Appendix A. Uncertainty of a concentration read from a linear calibration

A.1 Premises and notation

A linear calibration assigns a concentration to a sample by fitting a straight line to the signals of standards and solving that line for the concentration at the signal of the sample. Noise enters the result by two routes, the readings of the sample and the fitted line. Both are carried here into one standard uncertainty sₓ.

There are n standards, with concentrations x₁, …, xₙ and one reading yᵢ each. The sample has the unknown concentration ξ and is read m times. Its readings are y₀ⱼ, with j = 1, …, m, and their mean is y₀. A sum Σ without a marked index runs over the standards, i = 1, …, n. The symbols E, Var and Cov denote expectation, variance and covariance over repetitions of the whole experiment, calibration included. The premises are the following.

(P1) The concentrations xᵢ are fixed numbers, known without error and not all equal. The counts satisfy n ≥ 3 and m ≥ 1.

(P2) Standards and sample follow the same straight line, with intercept α and slope β ≠ 0, and each reading carries an additive error:

yᵢ = α + βxᵢ + εᵢ,   y₀ⱼ = α + βξ + ε₀ⱼ.   (1)

(P3) The n + m errors have zero expectation, are mutually uncorrelated and share one variance σ² > 0, which does not depend on concentration.

(P4) The line is fitted by unweighted least squares, and the fitted slope b is not zero. The error of the estimated concentration is expanded to first order in the reading errors. The standard uncertainty sₓ is defined as the standard deviation of this first-order term, with the unknown parameters replaced by their estimates.

(P5) For the confidence limits of Section A.7, the errors are in addition jointly normal. Sections A.2 to A.6 do not use this premise.

The estimates of α, β, σ and ξ are written a, b, s and x₀. The means of the standards are x̄ = (1/n)Σxᵢ and ȳ = (1/n)Σyᵢ; the readings of the sample are not included in ȳ. With the centred concentrations dᵢ = xᵢ − x̄, define

Sxx = Σdᵢ²,   Sxy = Σdᵢ(yᵢ − ȳ),   Syy = Σ(yᵢ − ȳ)².   (2)

Thus Sxx is the sum of the squared deviations of the standards' concentrations from their mean, and it is positive by P1. The definition of x̄ gives the first of the following relations, and the other two follow from it:

Σdᵢ = 0,   Σdᵢxᵢ = Σdᵢ(dᵢ + x̄) = Sxx,   Sxy = Σdᵢyᵢ.   (3)

One rule supplies all the variances needed below. Let the index r run over all n + m errors, and let U = Σᵣ pᵣεᵣ and V = Σᵣ qᵣεᵣ have fixed coefficients. Both have zero expectation. In the expectation of the product UV, P3 removes every term that contains two different errors and assigns σ² to each squared error. Hence

Cov(U, V) = σ² Σᵣ pᵣqᵣ,   Var(U) = σ² Σᵣ pᵣ².   (4)

A.2 The least-squares line

Write a trial line as u + v(x − x̄), so that u is its height at the mean concentration and v is its slope. Least squares minimises Q = Σ(yᵢ − u − vdᵢ)². Split each difference as

yᵢ − u − vdᵢ = (yᵢ − ȳ) + (ȳ − u) − vdᵢ.

On squaring and summing, the two cross terms that contain the constant ȳ − u vanish, because Σ(yᵢ − ȳ) = 0 and Σdᵢ = 0. What remains is Q = Syy + n(u − ȳ)² − 2vSxy + v²Sxx. Completing the square in v gives

Q = Syy − Sxy²/Sxx + n(u − ȳ)² + Sxx(v − Sxy/Sxx)².   (5)

The first two terms do not depend on the trial line. The last two are non-negative and vanish together at u = ȳ and v = Sxy/Sxx, which is therefore the unique minimum. The fitted line, its slope and its intercept are

ŷ(x) = ȳ + b(x − x̄),   b = Sxy/Sxx,   a = ȳ − bx̄.   (6)

The line passes through the centroid (x̄, ȳ) of the calibration points and is fixed by the two statistics ȳ and b.

A.3 Errors of the three statistics

The concentration of the sample will be computed from y₀, ȳ and b. Define three linear combinations of the reading errors:

η₀ = (1/m) Σⱼ ε₀ⱼ,   η = (1/n) Σεᵢ,   δ = (1/Sxx) Σdᵢεᵢ.   (7)

Averaging Eq. (1) over the sample readings and over the standards gives y₀ and ȳ. For the slope, insert Eq. (1) into Sxy = Σdᵢyᵢ. By Eq. (3) the term in α vanishes and the term in β equals βSxx. Therefore

y₀ = α + βξ + η₀,   ȳ = α + βx̄ + η,   b = β + δ.   (8)

Since η₀, η and δ have zero expectation, b is an unbiased estimate of β, and y₀ and ȳ are unbiased estimates of the true response at ξ and at x̄.

Now apply Eq. (4). The combination η₀ has m coefficients equal to 1/m, and η has n coefficients equal to 1/n. The coefficients of δ are dᵢ/Sxx, and their squares sum to Sxx/Sxx² = 1/Sxx. The variances are thus

Var(η₀) = σ²/m,   Var(η) = σ²/n,   Var(δ) = σ²/Sxx.   (9)

The combination η₀ has no error in common with η or δ, so it is uncorrelated with both. The combinations η and δ contain the same errors, but the products of their coefficients sum to Σdᵢ/(nSxx), which is zero by Eq. (3). Hence

Cov(η₀, η) = Cov(η₀, δ) = Cov(η, δ) = 0.   (10)

The mean signal of the sample, the height of the line at x̄ and the slope of the line are three mutually uncorrelated quantities.

A.4 The residual standard deviation

The unknown σ² is estimated from the residuals of the standards, eᵢ = yᵢ − ȳ − bdᵢ. Equations (1) and (8) give yᵢ − ȳ = βdᵢ + εᵢ − η. Subtracting bdᵢ = (β + δ)dᵢ removes the true line:

eᵢ = εᵢ − η − δdᵢ.   (11)

Squaring and summing gives

Σeᵢ² = Σεᵢ² + nη² + δ²Sxx − 2ηΣεᵢ − 2δΣdᵢεᵢ + 2ηδΣdᵢ.

By Eq. (7), Σεᵢ = nη and Σdᵢεᵢ = δSxx, and the last sum is zero. Collecting terms leaves

Σeᵢ² = Σεᵢ² − nη² − Sxx δ².   (12)

The first term on the right has expectation nσ². By Eq. (9), each of the two subtracted terms has expectation σ². The residual sum of squares therefore has expectation (n − 2)σ², and

s² = Σeᵢ²/(n − 2)   (13)

is an unbiased estimate of σ². Its non-negative square root s is the residual standard deviation, and ν = n − 2 is its number of degrees of freedom. The condition n ≥ 3 in P1 keeps the divisor positive. Because P3 gives sample and standards the same variance, s also describes a single reading of the sample. By convention, the scatter among the m sample readings is not pooled into s.

A.5 Propagation to the concentration

The estimate x₀ is the concentration at which the fitted line equals the mean signal of the sample. Solving ŷ(x₀) = y₀ with Eq. (6) gives

x₀ = x̄ + (y₀ − ȳ)/b.   (14)

Let D = ξ − x̄ be the true distance of the sample from the centre of the calibration. Equation (8) gives y₀ − ȳ = βD + η₀ − η and b = β + δ, so that

x₀ − ξ = (βD + η₀ − η)/(β + δ) − D.

On bringing both terms over the common denominator, βD cancels:

x₀ − ξ = W/(β + δ),   where W = η₀ − η − Dδ.   (15)

No expansion has been made so far. The numerator W is linear in the reading errors, and the nonlinearity comes from δ in the denominator. The identity 1/(β + δ) = (1/β)(1 − δ/b) separates the two:

x₀ − ξ = W/β − (W/β)(δ/b).   (16)

The first term is of first order in the errors. The second starts at second order, and it equals the first multiplied by −δ/b. Dropping it, as P4 prescribes, thus changes the error of x₀ by the fraction |δ/b| of the term retained. The condition for the first-order treatment is that the error of the slope be small compared with the slope.

The partial derivatives of Eq. (14) give the same linear term. They are

∂x₀/∂y₀ = 1/b,   ∂x₀/∂ȳ = −1/b,   ∂x₀/∂b = −(y₀ − ȳ)/b².

At the error-free values b = β and y₀ − ȳ = βD they become 1/β, −1/β and −D/β. Multiplying them by η₀, η and δ and adding reproduces W/β.

The three parts of W are uncorrelated by Eq. (10), so their variances add, each weighted by the square of its coefficient. With Eq. (9),

Var(W) = σ² (1/m + 1/n + D²/Sxx).   (17)

The first-order error W/β therefore has zero expectation and the variance

Var(W/β) = (σ²/β²) (1/m + 1/n + D²/Sxx).   (18)

It remains to replace the unknown parameters, as laid down in P4. The estimate of σ is s, that of β is b, and that of D is D₀ = x₀ − x̄ = (y₀ − ȳ)/b. Taking the square root, with √(b²) = |b|, gives the result:

sₓ = (s/|b|) √[1/m + 1/n + (y₀ − ȳ)²/(b² Sxx)].   (19)

Equation (19) holds under P1 to P4, for a rising or a falling line. The factor s/|b| has the unit of concentration, and each term under the root is a pure number.

A.6 Consequences

The three terms under the root come, in order, from the mean signal of the sample, from the height of the line at its centre and from its slope. They are the shares of sₓ² in units of (s/b)². The third equals D₀²/Sxx and grows with the squared distance of the sample from the centre. For a given calibration and a given m, the uncertainty is therefore smallest at y₀ = ȳ, where it equals (s/|b|)√(1/m + 1/n). At fixed s, b, n and D₀, spreading the standards more widely increases Sxx and reduces the third term without changing the other two.

Repeating the sample reading reduces the first term and leaves the calibration terms as they are. As m → ∞ at a fixed line and fixed y₀, the uncertainty falls to

s∞ = (s/|b|) √(1/n + D₀²/Sxx).   (20)

Define m* = 1/(1/n + D₀²/Sxx), which cannot exceed n. Dividing Eq. (19) by Eq. (20) then gives sₓ = s∞√(1 + m*/m). Sample and calibration contribute equally to the variance at m = m*. Once m has reached m*, further readings of the sample can lower sₓ by a factor of at most √2.

The result does not depend on the zero or the scale of the signal. Replace every reading y of standards and sample by p + qy, with q ≠ 0. Then b and y₀ − ȳ are multiplied by q and s by |q|, so Eqs. (14) and (19) are unchanged. In particular, subtracting one common blank value from all n + m readings alters neither x₀ nor sₓ.

The calculation can also be written in terms of intercept and slope, with x₀ = (y₀ − a)/b. By Eqs. (6) and (8), the error of a is η − x̄δ. Equations (9) and (10) then give

Var(a) = σ² (1/n + x̄²/Sxx),   Cov(a, b) = −σ² x̄/Sxx.   (21)

At the error-free values, the derivatives of x₀ with respect to y₀, a and b are 1/β, −1/β and −ξ/β. The first-order variance is thus

[σ²/m + Var(a) + ξ² Var(b) + 2ξ Cov(a, b)]/β².

The terms in 1/Sxx combine as x̄² + ξ² − 2ξx̄ = D², and Eq. (18) is recovered. Treating a and b as uncorrelated would add 2ξx̄/Sxx to the bracket of Eq. (18), and would overstate the variance whenever ξ and x̄ are both positive.

A.7 Confidence limits and the size of the first-order error

Now add P5. Jointly normal quantities that are uncorrelated are independent, so η₀, η and δ are independent. Write k = 1/m + 1/n. At fixed δ, the mean square of W is kσ² + D²δ², which is at least kσ². By Eq. (15), the mean square of x₀ − ξ is then at least kσ² E(1/b²). This expectation diverges, because the normal density of b is positive at b = 0. The quantity sₓ must accordingly be read as defined in P4, as a property of the linear term. A probability statement about ξ can be built on W, which involves no division by b.

Treat the errors of the standards as a vector with n components. The vectors with components 1/√n and dᵢ/√Sxx have unit length and are orthogonal by Eq. (3). Complete them to an orthonormal basis, and let z₁, …, zₙ be the components of the error vector in that basis. By Eq. (4) and P5, these are independent normal variables of variance σ². The first two are z₁ = η√n and z₂ = δ√Sxx. A change of orthonormal basis preserves the sum of squares, so Eq. (12) becomes

Σeᵢ² = z₃² + … + zₙ².

Hence νs²/σ² has the chi-squared distribution with ν degrees of freedom. It is independent of W, which is built from z₁, z₂ and the errors of the sample.

By Student's theorem, a standard normal variable divided by the square root of an independent chi-squared variable per degree of freedom follows the t distribution. Equation (8) shows that W = y₀ − ȳ − bD, and Eq. (17) gives its variance. The unknown σ cancels in the ratio, and

T = (y₀ − ȳ − bD)/[s √(k + D²/Sxx)]   (22)

follows the t distribution with ν degrees of freedom. Its density is

f(τ) = Γ((ν + 1)/2) (1 + τ²/ν)^(−(ν + 1)/2)/[√(νπ) Γ(ν/2)].

For a chosen probability P, let t be the number for which the integral of f from −t to t equals P. The values of ξ that satisfy T² ≤ t² form a set that covers the true concentration with probability P. To find this set, define

g = t²s²/(b² Sxx).   (23)

By Eq. (9), s/√Sxx is the estimated standard deviation of the slope, so √g is t times the relative standard uncertainty of b. Insert y₀ − ȳ = bD₀ into T² ≤ t² and divide by b². The condition becomes (D − D₀)² ≤ g(kSxx + D²), or

(1 − g)D² − 2D₀D + D₀² − gkSxx ≤ 0.

For g < 1 the parabola opens upward, and the set is the interval between its roots. One quarter of the discriminant is

D₀² − (1 − g)(D₀² − gkSxx) = gSxx[(1 − g)k + D₀²/Sxx].

Since √(gSxx) = ts/|b| and D₀/(1 − g) = D₀ + gD₀/(1 − g), the confidence limits for ξ are

x± = x₀ + Δ ± H,   (24)

with

Δ = gD₀/(1 − g),   H = ts √[(1 − g)k + D₀²/Sxx]/[|b|(1 − g)].

These limits were obtained without expansion, so they measure the error of the first-order interval x₀ ± tsₓ. The bracket under the root in H lies between 1 − g times the bracket of Eq. (19) and that bracket itself. Also, Eq. (19) gives tsₓ = √[g(kSxx + D₀²)], which is at least |D₀|√g. It follows that

1/√(1 − g) ≤ H/(tsₓ) ≤ 1/(1 − g),   |Δ|/(tsₓ) ≤ √g/(1 − g).   (25)

As g → 0, the ratio of the half-widths tends to 1 and the shift of the centre, measured in half-widths, tends to 0. The single number g, available from the calibration, bounds both departures for every sample signal.

A.8 Numerical illustration: calcium in hydrogen peroxide

Consider a model determination of Ca in hydrogen peroxide solution by plasma optical emission. Eight standards are prepared in a Ca-free solution of the same peroxide content as the sample. Concentration is expressed as the mass fraction of Ca in ng/g, and the signal is the intensity of one Ca emission line in counts. Premises P1 to P5 are assumed to hold. The readings are made up for the illustration, so the results belong to this model data set. The last column lists the residuals from the line fitted below.

Standard | xᵢ (ng/g) | yᵢ (counts) | eᵢ (counts)
1 | 0 | 268 | 26.95
2 | 1 | 690 | -38.00
3 | 2 | 1202 | -12.95
4 | 4 | 2232 | 43.15
5 | 6 | 3197 | 34.25
6 | 8 | 4075 | -61.65
7 | 12 | 6066 | -18.45
8 | 15 | 7572 | 26.70

The means are x̄ = 6.00 ng/g and ȳ = 3162.75 counts. Equation (2) gives Sxx = 202 (ng/g)² and Sxy = 98364 counts·ng/g. By Eq. (6), the slope is b = 486.95 counts per ng/g and the intercept is a = 241.0 counts. The squared residuals sum to 10227 counts². With ν = 6, Eq. (13) gives s = 41.29 counts, so that s/|b| = 0.0848 ng/g.

The sample is read m = 3 times, with the results 1478, 1421 and 1457 counts and the mean y₀ = 1452.0 counts. Equation (14) gives x₀ = 2.487 ng/g, and thus D₀ = -3.513 ng/g. Inserting the three terms into Eq. (19) gives

sₓ = 0.0848 ng/g × √(0.3333 + 0.1250 + 0.0611) = 0.0611 ng/g,

which is 2.5 % of x₀. The sample readings supply 64.2 % of the variance, the height of the line 24.1 % and its slope 11.8 %. The sample readings contribute more than the two calibration terms together, in agreement with m being smaller than m* = 5.37. By Eq. (20), unlimited repetition of the sample reading against this calibration would lower the uncertainty to s∞ = 0.0366 ng/g.

How much is gained by reading the sample more often? The plot shows sₓ from Eq. (19) against m, treated as continuous, with the calibration and x₀ = 2.487 ng/g held fixed, together with the contribution s/(|b|√m) of the sample readings alone. This contribution falls below that of the calibration, s∞, at m* = 5.37; beyond that point sₓ levels off towards s∞, and all further readings together lower it by a factor of at most √2.

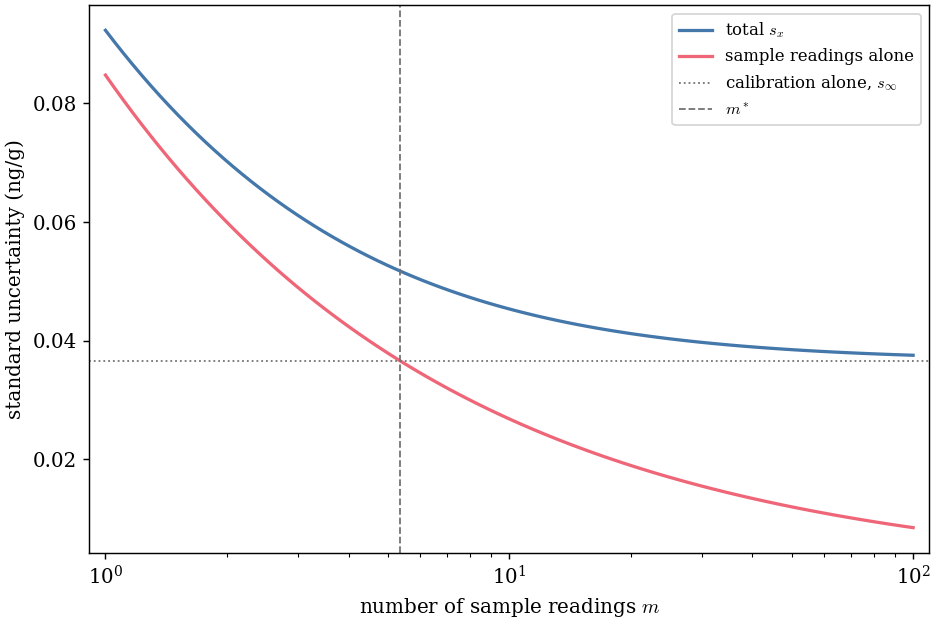

For ν = 6, the substitution w = τ/√(6 + τ²) turns f(τ)dτ into (15/16)(1 − w²)²dw. Integration gives P = w(15 − 10w² + 3w⁴)/8, with w taken at τ = t. For P = 0.95 the root is t = 2.447, and the first-order half-width is tsₓ = 0.1495 ng/g.

Equation (23) gives g = 2.13 × 10⁻⁴, which is below 1, so Eq. (24) applies. Its half-width H exceeds tsₓ by 0.012 %, and its centre is shifted from x₀ by Δ = −7.5 × 10⁻⁴ ng/g. Both departures lie within the bounds of Eq. (25). The Ca mass fraction of the model sample is x₀ = 2.487 ng/g with the standard uncertainty sₓ = 0.061 ng/g, and its confidence interval for P = 0.95 extends from 2.337 to 2.636 ng/g.